# Electrocyclic selection rule: response of the allyl cation

## Statement

A chain of $N\ge3$ p orbitals closes to a ring by turning its end orbitals in opposite senses (disrotation) or in the same sense (conrotation). Let $2m$ electrons fill the lowest $m$ orbitals, with $1\le m\le N-1$. In the Hückel model defined below, **occupied orbitals of the chain correlate with occupied orbitals of the ring in disrotation for $4n+2$ electrons and in conrotation for $4n$ electrons**, where $n$ is an integer. At a small twist $\theta$ the same mode has the lower energy:

$$\Delta\equiv E_{\rm con}-E_{\rm dis}=4\lambda|\beta|P\sin^2\theta+O(\theta^4),\qquad P=\sum_k\nu_kc_{1k}c_{Nk}.\tag{1}$$

Here $\beta<0$ is the resonance integral of the chain and $\lambda\beta$ that of the new σ bond. Orbital $\psi_k$ of the untwisted chain has occupation $\nu_k$ and coefficient $c_{rk}$ on atom $r$. Promoting one electron from $\psi_m$ to $\psi_{m+1}$ reverses the sign of the terminal bond order $P$.

**Question.** The allyl cation ($N=3$, $m=1$) correlates with the cyclopropyl cation by disrotation. How does $\Delta$ respond to a change of occupation, chain length or central site energy?

**Answer.** To leading order, one added electron cancels $\Delta$, and two reverse it at equal size. Promotion multiplies it by $-1/2$, and lengthening to the pentadienyl cation by $-2/3$. Lowering the central site energy by $|\beta|$ multiplies it by $2/3$, raising it by $4/3$.

## Model

Independent electrons occupy combinations of orthonormal orbitals $\chi_r$ of energy $\alpha$, whose upper lobes are positive at $\theta=0$. Levels are written $\alpha+x\beta$. Each orbital keeps its occupation along the path, and the framework energy is assumed equal in both modes.

Neighbours couple by $\beta$, reduced to $\beta\cos\theta$ in the two end bonds. The ends are assumed to couple by

$$H_{1N}=s\lambda\beta\sin^2\theta,\qquad\lambda\ge2.$$

Disrotation turns both upper lobes inward, so $s=+1$. Conrotation brings an upper lobe against a lower one, so $s=-1$.

## Proof

**Parity.** With $\varphi=\pi/(N+1)$ and $S_k=\sin k\varphi$, the untwisted chain has

$$c_{rk}=\sqrt{\frac{2}{N+1}}\sin rk\varphi,\qquad x_k=2\cos k\varphi,\qquad c_{1k}c_{Nk}=(-1)^{k+1}\frac{2S_k^2}{N+1}.$$

The exchange $R:\chi_r\to\chi_{N+1-r}$ commutes with the Hamiltonian in both modes, and $\psi_k$ has $R$-parity $(-1)^{k+1}$. The mirror plane retained in disrotation acts as $R$. The $C_2$ axis retained in conrotation acts as $-R$, because it also interchanges upper and lower lobes.

**Correlation.** For $\theta<\pi/2$ each parity block is tridiagonal with nonzero off-diagonal elements, so its levels do not cross. At $\theta=\pi/2$ the ring has $\sigma=(\chi_1+s\chi_N)/\sqrt2$ at $x=\lambda$, $\sigma^*$ at $x=-\lambda$, and an inner chain of $N-2$ atoms with $|x|<2$.

The ring's ground state fills $\sigma$, of parity $s$, and $m-1$ inner orbitals with the parities of $\psi_1,\dots,\psi_{m-1}$. The occupied sets therefore match when $s=(-1)^{m+1}$: disrotation for odd $m$, conrotation for even $m$.

**Energy.** In first-order perturbation theory the weakening of the end bonds cancels between the modes. The end coupling contributes $2s\lambda\beta P\sin^2\theta$, which gives (1). Since $2S_k\cos\varphi=S_{k-1}+S_{k+1}$, the alternating sum for $P$ telescopes:

$$P=(-1)^{m+1}\frac{2}{N+1}\,\frac{S_mS_{m+1}}{\cos\varphi}.\tag{2}$$

After promotion it becomes

$$P^*=(-1)^{m+1}\frac{2}{N+1}\left[\frac{S_mS_{m+1}}{\cos\varphi}-S_m^2-S_{m+1}^2\right].\tag{3}$$

The bracket is negative, because $\cos\varphi>1/2$ and $S_m^2+S_{m+1}^2\ge2S_mS_{m+1}>0$.

## Response by reasoning

The allyl orbitals have terminal products $1/4$, $-1/2$ and $1/4$, so the cation has $P=1/2$.

- **Added electrons** enter $\psi_2$, whose ends have opposite signs. Each lowers $P$ by $1/2$.
- **Promotion** replaces a contribution $1/4$ by $-1/2$, leaving $P=-1/4$.
- **Lengthening** to the pentadienyl cation gives four electrons and reverses the sign. Equation (2) gives $P=-1/3$.
- **A central site energy** $\alpha+h\beta$ preserves $R$. For $h>0$ it draws $\psi_1$ away from the ends, so $P$ falls but stays positive. For $h<0$, $P$ rises.

## Response by calculation

For $N=3$ put $t=\lambda\sin^2\theta$. The even block has diagonal elements $st$ and $h$ and coupling $\sqrt2\cos\theta$, so

$$x_{1,3}=\tfrac12\left[h+st\pm\sqrt{(h-st)^2+8\cos^2\theta}\right],\qquad x_2=-st.\tag{4}$$

For the cation,

$$\frac{\Delta}{|\beta|}=2t+\sqrt{(h-t)^2+8\cos^2\theta}-\sqrt{(h+t)^2+8\cos^2\theta}.$$

By the triangle inequality the roots differ by less than $2t$ for $0<\theta<\pi/2$, so no value of $h$ reverses the preference. Expansion in $t$ and comparison with (1) give

$$P=\tfrac12\left(1-\frac{h}{\sqrt{h^2+8}}\right).$$

For $h=0$ the root in (4) is the same in both modes, and (1) holds for $N=3$ at every angle without remainder.

Take the assumed model values $|\beta|$ = 2.5 eV and $\lambda$ = 2, and a twist of 15°.

| Change | $P$ | $\Delta$ from (1), eV | $\Delta$ by diagonalisation, eV | Favoured mode |
|---|---|---|---|---|
| None | $1/2$ | 0.670 | 0.670 | dis |
| One electron added | $0$ | 0 | 0 | neither |
| Two electrons added | $-1/2$ | −0.670 | −0.670 | con |
| Promotion | $-1/4$ | −0.335 | −0.335 | con |
| Pentadienyl cation | $-1/3$ | −0.447 | −0.456 | con |
| $h=+1$ | $1/3$ | 0.447 | 0.440 | dis |
| $h=-1$ | $2/3$ | 0.893 | 0.900 | dis |

The nonzero entries of the two energy columns agree within 3 percent.

At $\theta=\pi/2$ and $h=0$, equation (4) takes $(\psi_1,\psi_2,\psi_3)$ to $(\sigma,\sigma^*,\chi_2)$ in disrotation and to $(\chi_2,\sigma,\sigma^*)$ in conrotation. Conrotation thus carries the ground-state allyl cation to $\chi_2^2$, which in the model lies $2\lambda|\beta|$ = 10 eV above the cyclopropyl ground state $\sigma^2$. The promoted configuration $\psi_1\psi_2$ reaches the lowest excited configuration $\sigma\chi_2$ by conrotation, whereas disrotation leads to $\sigma\sigma^*$, higher by $\lambda|\beta|$ = 5 eV.

The plot below follows the two-electron energy from (4) along the whole path, for $h=0$, $|\beta|$ = 2.5 eV and $\lambda$ = 2. The ground configuration $\psi_1^2$ falls in disrotation and rises in conrotation, while the promoted configuration $\psi_1\psi_2$ does the opposite. The gap between the two modes is $\Delta$, which promotion reverses and halves at every twist.

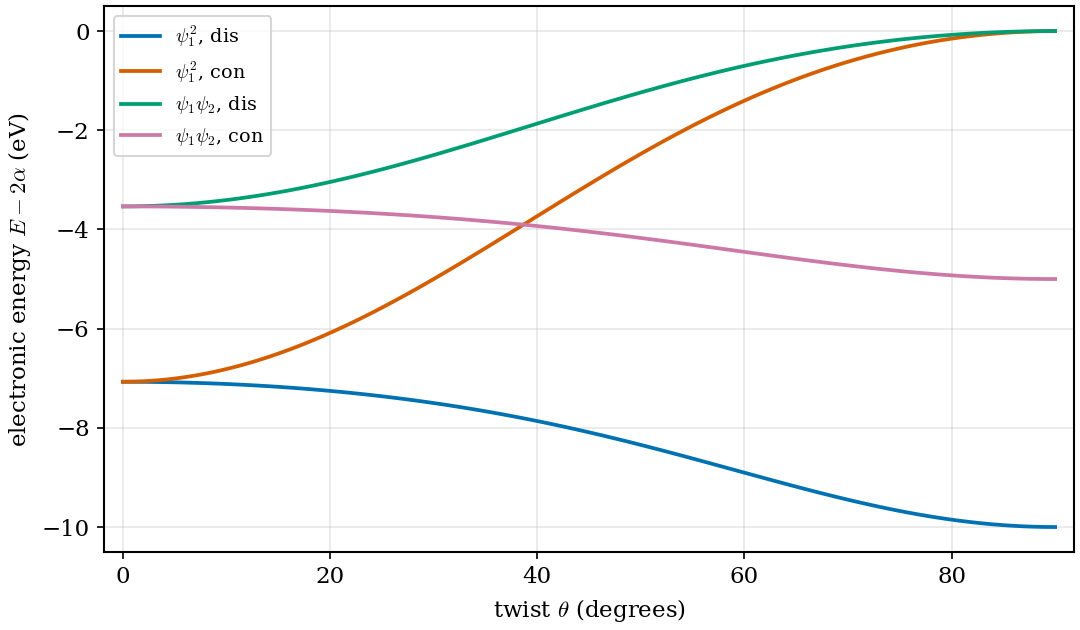

